# Shift of a satellite array by a spectator electron

## Statement

Let a lower configuration $A$ and an upper configuration $B$ of an ion differ by the jump of one electron from subshell $a$ to subshell $b$. The electric-dipole lines between $A$ and $B$ form the *parent array*. Adding one electron, the *spectator*, to a subshell $s$ of both configurations gives the *satellite array*. With frozen orbitals, and under the other premises listed below, four statements hold.

**Shift.** The spectator changes both the difference of the configuration-average energies and the strength-weighted mean line energy $\bar E$ by

$$\Delta=W(b,s)-W(a,s). \tag{1}$$

Here $W(i,s)$ is the average direct plus exchange energy of a pair of electrons in two different subshells,

$$W(i,s)=F^0(i,s)-\frac12\sum_k\begin{pmatrix}l_i&k&l_s\\0&0&0\end{pmatrix}^2G^k(i,s), \tag{2}$$

where $l_i$ is the orbital quantum number of subshell $i$, the bracket is a $3j$ symbol, and $F^k$ and $G^k$ are the Slater integrals (6). The shift does not depend on the occupation numbers of the parent.

**Width.** If $\sigma^2$ is the variance of the line energies of the parent, that of the satellite is

$$\sigma_{\rm sat}^2=\sigma^2+\sigma_s^2,\qquad \sigma_s^2\ge0. \tag{3}$$

For a spectator with $l_s=0$,

$$W(i,s)=F^0(i,s)-\tfrac12K_i,\qquad \sigma_s^2=\tfrac34(K_a-K_b)^2,\qquad K_i=\frac{G^{l_i}(i,s)}{2l_i+1}. \tag{4}$$

**Size of the shift.** Split $\Delta=\Delta_{\rm dir}+\Delta_{\rm ex}$ into the parts that come from $F^0$ and from the $G^k$. Let $Q_i(r)$ be the probability of finding an electron of subshell $i$ inside the radius $r$. In atomic units,

$$\Delta_{\rm dir}=\int_0^\infty(Q_b-Q_a)\frac{Q_s}{r^2}\,dr,\qquad |\Delta_{\rm dir}|\le M_s\Lambda_{ab}, \tag{5}$$

where $M_s$ is the maximum of $Q_s/r^2$ and $\Lambda_{ab}=\int_0^\infty|Q_b-Q_a|\,dr$ is a distance between the radial distributions of $a$ and $b$. For a given spectator the direct part therefore tends to zero with $\Lambda_{ab}$. The exchange part need not: for $l_s=0$ it remains when $a$ and $b$ have the same radial function.

**Overlap.** The two arrays are said to overlap when $|\Delta|<\sigma$. By (3), the mean of each then lies within one standard deviation of the mean of the other, whichever of the two widths is used. By (5), a sufficient condition is $M_s\Lambda_{ab}+|\Delta_{\rm ex}|<\sigma$.

## Premises and conventions

Formulas are in atomic units, with energies in hartree and lengths in Bohr radii. The results hold within five premises.

1. **Hamiltonian.** The Hamiltonian is nonrelativistic. It is the sum of one-electron operators $h$, for kinetic energy and nuclear attraction, and of the pair repulsions $1/r_{12}$.
2. **Frozen orbitals.** One orthonormal set of spin-orbitals serves for the parent and the satellite, and for the lower and the upper configuration. Each is a product of $u_i(r)/r$, a spherical harmonic $Y_{l_im}$ and a spin function. The radial function $u_i$ is real, with $\int_0^\infty u_i^2\,dr=1$. Subshell $i$ has $g_i=2(2l_i+1)$ spin-orbitals and holds $N_i$ electrons.
3. **No configuration mixing.** The states are the eigenvectors of the Hamiltonian restricted to one configuration. These restrictions are written $H_A$ and $H_B$ for the parent, and $H_{A+s}$ and $H_{B+s}$ for the satellite.
4. **Distinct spectator.** The subshell $s$ is empty in $A$ and in $B$.
5. **Weights.** The line between a state $I$ of $A$ and a state $J$ of $B$ has the photon energy $E_J-E_I$. Its weight is its strength $\sum_q|\langle J|D_q|I\rangle|^2$, where $D_q$ are the Cartesian components of the dipole operator. All states count equally, and no energy-dependent factor is applied.

With $r_<$ and $r_>$ the smaller and the larger of $r_1$ and $r_2$, the Slater integrals are

$$\begin{aligned}F^k(i,j)&=\iint u_i^2(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_j^2(r_2)\,dr_1dr_2,\\ G^k(i,j)&=\iint u_i(r_1)u_j(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_i(r_2)u_j(r_2)\,dr_1dr_2.\end{aligned} \tag{6}$$

Greek letters label spin-orbitals, with $\mu$ reserved for the spectator, and $c^\dagger$ and $c$ are creation and annihilation operators. A positive $\Delta$ moves the satellite to higher photon energy.

## Derivation

### Step 1. The average pair energy

Let $\alpha$ and $\alpha'$ belong to a subshell $i\ne s$. The direct minus the exchange matrix element of the repulsion is

$$\langle\alpha\mu\Vert\alpha'\mu'\rangle=\langle\alpha\mu|r_{12}^{-1}|\alpha'\mu'\rangle-\langle\alpha\mu|r_{12}^{-1}|\mu'\alpha'\rangle .$$

We show that its average over the spectator states is a multiple of the unit matrix in subshell $i$:

$$\frac1{g_s}\sum_\mu\langle\alpha\mu\Vert\alpha'\mu\rangle=W(i,s)\,\delta_{\alpha\alpha'}. \tag{7}$$

The tools are the multipole expansion and the addition theorem of spherical harmonics,

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\theta),\qquad \sum_mY_{lm}(1)Y_{lm}^*(2)=\frac{2l+1}{4\pi}P_l(\cos\theta),$$

where $\theta$ is the angle between the two position vectors and $P_k$ is a Legendre polynomial.

In the direct term, the addition theorem at $\theta=0$ shows that the averaged spectator density is $u_s^2/(4\pi r^2)$. It is spherical, so integration over its angles removes every multipole with $k>0$. The remaining term is $F^0(i,s)\,\delta_{\alpha\alpha'}$.

In the exchange term, the sum over the spectator spin forces $\alpha$ and $\alpha'$ to have the same spin. The sum over its magnetic quantum number, divided by $g_s$, gives $P_{l_s}(\cos\theta)/(8\pi)$. Multipole $k$ thus contributes $G^k(i,s)$ times the matrix element of the angular kernel $P_kP_{l_s}/(8\pi)$. The product of Legendre polynomials has the expansion

$$P_kP_{l_s}=\sum_L(2L+1)\begin{pmatrix}L&k&l_s\\0&0&0\end{pmatrix}^2P_L,$$

and the addition theorem gives

$$\iint Y_{l_im}^*(1)\,P_L(\cos\theta)\,Y_{l_im'}(2)\,d\Omega_1d\Omega_2=\frac{4\pi}{2l_i+1}\,\delta_{Ll_i}\delta_{mm'} .$$

The factors $2l_i+1$ cancel, and $4\pi/(8\pi)=1/2$. Multipole $k$ therefore contributes $G^k(i,s)\,\delta_{\alpha\alpha'}$ times half the squared $3j$ symbol. Subtracting the exchange term from the direct term proves (7), with $W$ given by (2). Averaging (7) over $\alpha=\alpha'$ shows that $W(i,s)$ is the mean energy of the $g_ig_s$ states of the pair.

### Step 2. The Hamiltonian with a spectator

By premise 4, a basis of the satellite configuration is obtained by applying each $c_\mu^\dagger$ to each determinant of the parent. Its state space is thus the product of the parent space and the $g_s$-dimensional space of the spectator. A product of an even number of parent operators commutes with $c_\mu^\dagger$, so it acts on the first factor without a change of sign.

By premise 3, the terms of the Hamiltonian to be kept are those that preserve every occupation number. They are of three kinds. Terms without spectator operators give $H_A$, which by premise 2 is the same matrix as in the parent. The one-electron term of the spectator gives a constant $h_s=\langle\mu|h|\mu\rangle$. The pair terms between the spectator and the other electrons give

$$V_A=\sum_i\sum_{\alpha,\alpha'\in i}\sum_{\mu,\mu'}\langle\alpha\mu\Vert\alpha'\mu'\rangle\;c_\alpha^\dagger c_{\alpha'}\otimes|\mu\rangle\langle\mu'| .$$

Let $\operatorname{tr}_s$ denote the trace over the spectator factor. Equation (7) and $\sum_{\alpha\in i}c_\alpha^\dagger c_\alpha=N_i$ give

$$\frac1{g_s}\operatorname{tr}_sV_A=\sum_iN_i\,W(i,s).$$

This is a constant within the configuration. Calling the rest of $V_A$ by the name $U_A$, we have

$$H_{A+s}=H_A\otimes1+h_s+\sum_iN_i\,W(i,s)+U_A,\qquad \operatorname{tr}_sU_A=0. \tag{8}$$

The same equation holds for $B$, with $N_a$ lowered by one and $N_b$ raised by one. The constant in $H_{B+s}$ therefore exceeds the constant in $H_{A+s}$ by $W(b,s)-W(a,s)=\Delta$. The term $h_s$ and the pair energies of all electrons that do not jump cancel in this difference.

### Step 3. Shift of the configuration averages

The average energy $E_{\rm av}$ of a configuration is the trace of its Hamiltonian divided by its number of states. The operator $U_A$ has zero trace. The factor $g_s$ in the trace of $H_A\otimes1$ cancels against the same factor in the number of states. Hence

$$E_{\rm av}(A+s)=E_{\rm av}(A)+h_s+\sum_iN_i\,W(i,s).$$

Subtracting this from the corresponding equation for $B$ gives

$$E_{\rm av}(B+s)-E_{\rm av}(A+s)=E_{\rm av}(B)-E_{\rm av}(A)+\Delta,$$

which is (1) for the configuration averages.

### Step 4. Mean and variance of the array

The mean $\bar E$ weights each pair of states by its strength, so it needs a separate proof. The part of the dipole operator that leads from $A$ to $B$ is

$$D_q=\sum_{\beta\in b}\sum_{\alpha\in a}d^q_{\beta\alpha}\,c_\beta^\dagger c_\alpha,$$

where $d^q_{\beta\alpha}$ is the one-electron dipole matrix element. For two three-component maps from $A$ to $B$, define the scalar product $(D,C)=\sum_q\operatorname{Tr}(D_q^\dagger C_q)$ and the norm $\Vert D\Vert^2=(D,D)$. Choose

$$C_q=H_BD_q-D_qH_A .$$

Between eigenstates, $\langle J|C_q|I\rangle=(E_J-E_I)\langle J|D_q|I\rangle$. Evaluating the traces in the eigenbasis shows that $\Vert D\Vert^2$ is the total strength, and that the mean and variance defined by premise 5 are

$$\bar E=\frac{(D,C)}{\Vert D\Vert^2},\qquad \sigma^2=\frac{\Vert C-\bar ED\Vert^2}{\Vert D\Vert^2}. \tag{9}$$

Traces do not depend on the basis, so (9) can be evaluated without finding the eigenstates.

In the satellite, the jump leaves the spectator untouched and the orbitals are unchanged. The dipole map is therefore $D_q\otimes1$, with total strength $g_s\Vert D\Vert^2$. Inserting (8) for both configurations gives

$$C_q^{\rm sat}=(C_q+\Delta\,D_q)\otimes1+T_q,\qquad T_q=U_B(D_q\otimes1)-(D_q\otimes1)U_A .$$

Since $D_q\otimes1$ does not act on the spectator, it can be taken out of $\operatorname{tr}_s$, and (8) gives $\operatorname{tr}_sT_q=0$. It follows that $T$ is orthogonal to every map that acts as the unit operator on the spectator. The first formula of (9) becomes

$$\bar E_{\rm sat}=\frac{g_s\,(D,\,C+\Delta\,D)}{g_s\Vert D\Vert^2}=\bar E+\Delta,$$

which is (1) for the strength-weighted mean.

For the variance, subtract this mean:

$$C_q^{\rm sat}-\bar E_{\rm sat}\,D_q\otimes1=(C_q-\bar ED_q)\otimes1+T_q .$$

The two terms on the right are orthogonal, so their squared norms add. This proves (3), with

$$\sigma_s^2=\frac{\Vert T\Vert^2}{g_s\Vert D\Vert^2}. \tag{10}$$

### Step 5. A spectator without orbital angular momentum

For $l_s=0$ the squared $3j$ symbol in (2) is $1/(2l_i+1)$ at $k=l_i$ and zero for other $k$. This gives the first formula of (4).

The spectator now has a single spatial orbital. By the angular integrals of Step 1, its direct and exchange elements with an electron of subshell $i$ are $F^0(i,s)$ and $K_i$, both diagonal in $m$ and independent of it. The exchange term also interchanges the two spins. Electron $j$ of subshell $i$ therefore interacts with the spectator through

$$F^0(i,s)-K_iX_j=W(i,s)-K_i\left(X_j-\tfrac12\right),$$

where $X_j$ swaps the spin of electron $j$ with that of the spectator. The operator $U$ is the sum of the last terms over all parent electrons.

The one-electron dipole operator $d^q$ does not act on spin and so commutes with $X_j$. The jumping electron carries the coefficient $K_a$ before the jump and $K_b$ after it, while the terms of the other electrons cancel in $T_q$. Thus

$$T_q=(K_a-K_b)\sum_jd^q_j\left(X_j-\tfrac12\right),$$

with $d^q_j$ restricted to the jump from $a$ to $b$.

Both $T$ and $D$ are one-electron maps of the form $\sum t_{\beta\alpha}c_\beta^\dagger c_\alpha$. In the squared norm of such a map, products of different pairs $(\beta,\alpha)$ have zero trace. Each remaining term is $|t_{\beta\alpha}|^2$ times the number of determinants with $\alpha$ occupied and $\beta$ empty. That number is the same for all pairs and cancels in (10), which can therefore be evaluated for one electron and the spectator.

The orbital factor then cancels as well, and leaves $(K_a-K_b)^2$ times the mean of $(X-\tfrac12)^2$ over the four spin states. The swap $X$ equals $+1$ on the three triplet states and $-1$ on the singlet, so this mean is

$$\frac14\left[3\left(\frac12\right)^2+\left(-\frac32\right)^2\right]=\frac34 .$$

This completes (4). The exchange shift is $\Delta_{\rm ex}=(K_a-K_b)/2$, so that $\sigma_s=\sqrt3\,|\Delta_{\rm ex}|$.

### Step 6. Size of the shift

The averaged spectator charge gives another electron the potential energy

$$\phi(r)=\frac{Q_s(r)}r+\int_r^\infty\frac{u_s^2(r')}{r'}\,dr',\qquad Q_i(r)=\int_0^ru_i^2(r')\,dr' .$$

On differentiation the two terms containing $u_s^2(r)$ cancel, leaving $d\phi/dr=-Q_s/r^2$. By (6), $F^0(i,s)=\int_0^\infty u_i^2\phi\,dr$, and so

$$\Delta_{\rm dir}=\int_0^\infty\phi\,\frac{d}{dr}(Q_b-Q_a)\,dr=\int_0^\infty(Q_b-Q_a)\frac{Q_s}{r^2}\,dr .$$

The boundary terms of the integration by parts vanish because $Q_b-Q_a$ is zero at the origin and at infinity. Replacing $Q_s/r^2$ by its maximum and $Q_b-Q_a$ by its modulus gives the bound in (5).

The mean radius of a subshell is $\langle r\rangle_i=\int_0^\infty(1-Q_i)\,dr$. Hence $\Lambda_{ab}\ge|\langle r\rangle_a-\langle r\rangle_b|$, with equality when $Q_b-Q_a$ keeps one sign. In that case the direct shift is bounded by $M_s$ times the difference of the mean radii, and it has the sign of $\langle r\rangle_a-\langle r\rangle_b$.

For the exchange part with $l_s=0$, put $\kappa=l_i+\tfrac12$. The kernel of $K_i$ can be written as

$$\frac{r_<^{l_i}}{(2l_i+1)\,r_>^{l_i+1}}=\frac1{\sqrt{r_1r_2}}\,\frac{e^{-\kappa|\ln(r_1/r_2)|}}{2\kappa}.$$

The Fourier transform of $e^{-\kappa|t|}/(2\kappa)$ with respect to $t$ is $1/(\nu^2+\kappa^2)$. Using it with $t=\ln(r_1/r_2)$ separates the two radial integrations:

$$K_i=\int_{-\infty}^\infty\frac{d\nu}{2\pi}\,\frac{\left|\int_0^\infty u_iu_s\,r^{-1/2+\mathrm i\nu}\,dr\right|^2}{\nu^2+(l_i+\tfrac12)^2}.$$

For a fixed, nonvanishing product $u_iu_s$, the integral $K_i$ is thus positive and strictly decreasing in $l_i$. A dipole jump has $l_b=l_a\pm1$. Even for $u_a=u_b$, where $\Delta_{\rm dir}=0$, the exchange shift is therefore nonzero, with the sign of $l_b-l_a$.

### Step 7. The width of the parent array

The overlap condition requires $\sigma$. For this step we add the premise that $A=a^N$ and $B=a^{N-1}b$ outside closed subshells, with $l_a\ge1$, and we write $g=g_a$. Equation (7), applied to a closed subshell in place of $s$, shows that closed subshells add constants to the one-electron energies. Call the resulting energies $\varepsilon_a$ and $\varepsilon_b$.

Commute the Hamiltonian with $D_q$ and drop the terms that annihilate a $b$ electron, since $A$ has none. The result has the form

$$C_q=(\varepsilon_b-\varepsilon_a)D_q+\sum y^q_{\beta\gamma\alpha\alpha'}\,c_\beta^\dagger c_\gamma^\dagger c_{\alpha'}c_\alpha .$$

Here $\alpha$, $\alpha'$ and $\gamma$ belong to $a$. The coefficients $y$ are antisymmetric in $\alpha$ and $\alpha'$ and do not depend on $N$.

The contraction $\sum_\gamma y^q_{\beta\gamma\alpha\gamma}$ is a spin-independent vector operator from $a$ to $b$. By the Wigner–Eckart theorem it is proportional to $d^q_{\beta\alpha}$. Subtracting from $y$ a suitable multiple of $d^q_{\beta\alpha}\delta_{\gamma\alpha'}-d^q_{\beta\alpha'}\delta_{\gamma\alpha}$ therefore leaves coefficients with zero contraction. The subtracted operator counts the $a$ electrons that do not jump, and is proportional to $(N-1)D_q$. Thus

$$C_q=\left[\varepsilon_b-\varepsilon_a+(N-1)\eta\right]D_q+R_q,$$

where $\eta$ is independent of $N$ and $R_q$ has the contraction-free coefficients.

The trace over all states of $a^N$ is unchanged by unitary transformations of the $g$ spin-orbitals. By the first fundamental theorem of invariant theory for the unitary group, the trace of a product of creation and annihilation operators is then a combination of products of Kronecker deltas, each joining a creation index to an annihilation index. A delta that joins two indices of the same $R_q$ gives zero. Every term of $(D,R)$ contains such a delta, so $(D,R)=0$.

The surviving terms of $\Vert R\Vert^2$ join each index of $R_q$ to an index of $R_q^\dagger$. Their common factor is found by taking $\alpha$, $\alpha'$ and $\gamma$ all different. It is the number of determinants with $\alpha$ and $\alpha'$ occupied and $\gamma$ empty, $\binom{g-3}{N-2}$. The corresponding number in $\Vert D\Vert^2$ is $\binom{g-1}{N-1}$, and the ratio of the two is $(N-1)(g-N)/[(g-1)(g-2)]$. Inserting these results in (9), and dividing by the variance at $N=2$, gives

$$\bar E_N=\varepsilon_b-\varepsilon_a+(N-1)\eta,\qquad \sigma_N^2=\frac{(N-1)(g-N)}{g-2}\,\sigma_2^2 . \tag{11}$$

The constants $\eta$ and $\sigma_2$ follow from the two-electron array. Its lower terms have total spin $S$ and orbital momentum $L$ with $L+S$ even, and its upper terms have the same $S$ and orbital momentum $L'$. Racah's formulas for two electrons in $LS$ coupling give the pair energies

$$E_{aa}=\sum_kf_k(l_a,l_a,L)\,F^k(a,a),$$

$$E_{ab}=\sum_k\left[f_k(l_a,l_b,L')\,F^k(a,b)+(-1)^Sx_k(l_a,l_b,L')\,G^k(a,b)\right].$$

With braces denoting $6j$ symbols, the coefficients are

$$f_k(l,l',L)=(-1)^L(2l+1)(2l'+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l'&k&l'\\0&0&0\end{pmatrix}\begin{Bmatrix}l&l'&L\\l'&l&k\end{Bmatrix},$$

$$x_k(l,l',L)=(2l+1)(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2\begin{Bmatrix}l&l'&L\\l&l'&k\end{Bmatrix}.$$

The recoupling formula for an operator that acts on one of two coupled electrons gives the multiplet strengths, normalised to unit sum:

$$p=\frac{(2S+1)(2L+1)(2L'+1)}{4l_a+1}\begin{Bmatrix}l_a&L&l_a\\L'&l_b&1\end{Bmatrix}^2 .$$

Summing over the multiplets,

$$\eta=\sum p\,(E_{ab}-E_{aa}),\qquad \sigma_2^2=\sum p\,(E_{ab}-E_{aa}-\eta)^2 . \tag{12}$$

Equations (11) and (12) express the parent width through Slater integrals of the same orbitals that fix the shift.

## Illustration: 4d–4f emission of Sn¹⁰⁺ with a 5s spectator

Take Sn¹⁰⁺ with its 40 electrons in the closed subshells $1s$ to $4p$ and in $4d^4$. The parent array is the emission $4d^34f\to4d^4$, so that $a=4d$, $b=4f$, $g=10$ and $N$ = 4. Adding a $5s$ spectator gives the satellite $4d^34f\,5s\to4d^45s$, which belongs to Sn⁹⁺.

As a model, let all orbitals be hydrogenic with one assumed effective charge $Z_{\rm e}$ = 20. For principal quantum number $n$,

$$u_{nl}(r)=\sqrt{\frac{Z_{\rm e}\,(n-l-1)!}{n^2\,(n+l)!}}\;z^{l+1}e^{-z/2}L_{n-l-1}^{(2l+1)}(z),\qquad z=\frac{2Z_{\rm e}r}n,$$

where $L^{(2l+1)}_{n-l-1}$ is a generalised Laguerre polynomial. These orbitals are orthonormal, as premise 2 requires. All the numbers that follow are those of this model.

The mean radii are 55.6 pm for $4d$, 47.6 pm for $4f$ and 99.2 pm for $5s$. The integrals (6) take the following values.

| Pair | Direct integrals (eV) | Exchange integrals (eV) |
|---|---|---|
| $4d,5s$ | $F^0$ = 15.634 | $G^2$ = 1.500 |
| $4f,5s$ | $F^0$ = 16.100 | $G^3$ = 1.191 |
| $4d,4d$ | $F^0$ = 23.22, $F^2$ = 11.74, $F^4$ = 8.04 | – |
| $4d,4f$ | $F^0$ = 24.66, $F^2$ = 11.90, $F^4$ = 7.54 | $G^1$ = 9.35, $G^3$ = 7.18, $G^5$ = 5.52 |

**Shift.** By (4), the pair energies are $W(4d,5s)=F^0-G^2/10$ = 15.484 eV and $W(4f,5s)=F^0-G^3/14$ = 16.015 eV. Their difference is $\Delta$ = 0.532 eV, towards higher photon energy, and amounts to 3.4 % of $W(4d,5s)$. Its direct part is 0.467 eV and its exchange part is 0.065 eV.

**Widths.** The twelve multiplets of $4d\,4f\to4d^2$ give, by (12), $\eta$ = 3.033 eV and $\sigma_2$ = 1.873 eV. For four electrons, (11) gives the parent width $\sigma=\tfrac32\sigma_2$ = 2.809 eV. The spectator contributes $\sigma_s$ = 0.112 eV in quadrature, so that $\sigma_{\rm sat}$ = 2.811 eV.

**Overlap.** The ratio $\Delta/\sigma$ is 0.19. It is less than one, so the satellite overlaps the parent array. Every Slater integral of the model is proportional to $Z_{\rm e}$, and this ratio therefore does not depend on the assumed charge.

The plot below compares the parent width (11) of $4d^{N-1}4f\to4d^N$ with the shift caused by a $5s$ spectator as the $4d$ subshell fills, with the orbitals held fixed at $Z_{\rm e}$ = 20. The shift is 0.532 eV for every $N$, while the width is at least $\sigma_2$ = 1.873 eV from $N=2$ to $N=9$, so the arrays overlap throughout that range. The condition fails only for a single $4d$ electron and for the full subshell, where the parent width vanishes in this nonrelativistic model.

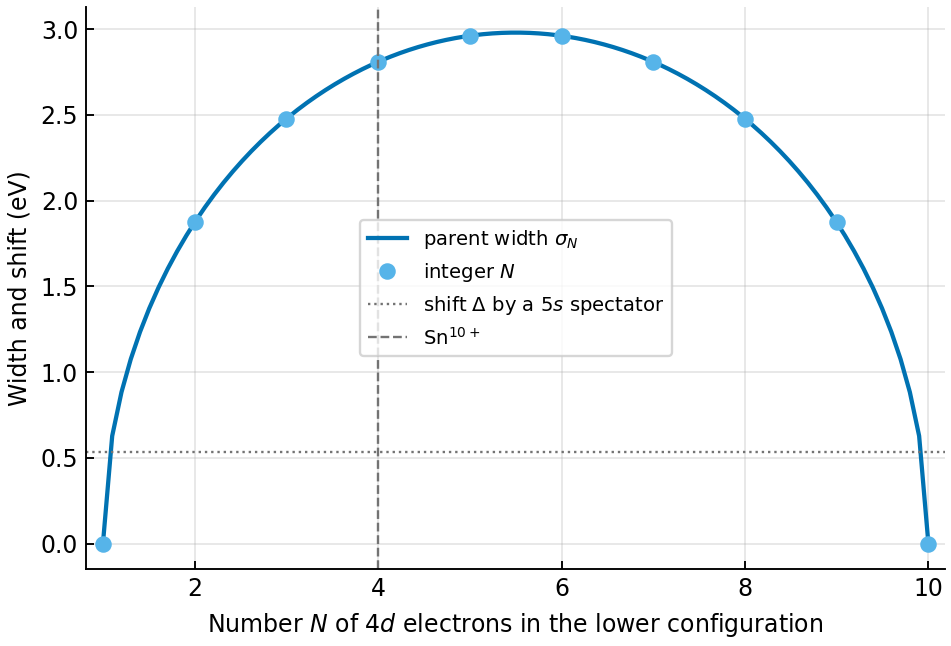

**Spectator at fixed ion charge.** If the $5s$ electron is taken from the $4d$ subshell, the ion remains Sn¹⁰⁺ and the array is $4d^24f\,5s\to4d^35s$. This is the satellite of the parent with $N=3$, so by (1) and (11) its mean is $\bar E_3+\Delta=\bar E_4+\Delta-\eta$. In the model $\eta$ exceeds $\Delta$, and this array is centred 2.50 eV below the mean of $4d^34f\to4d^4$.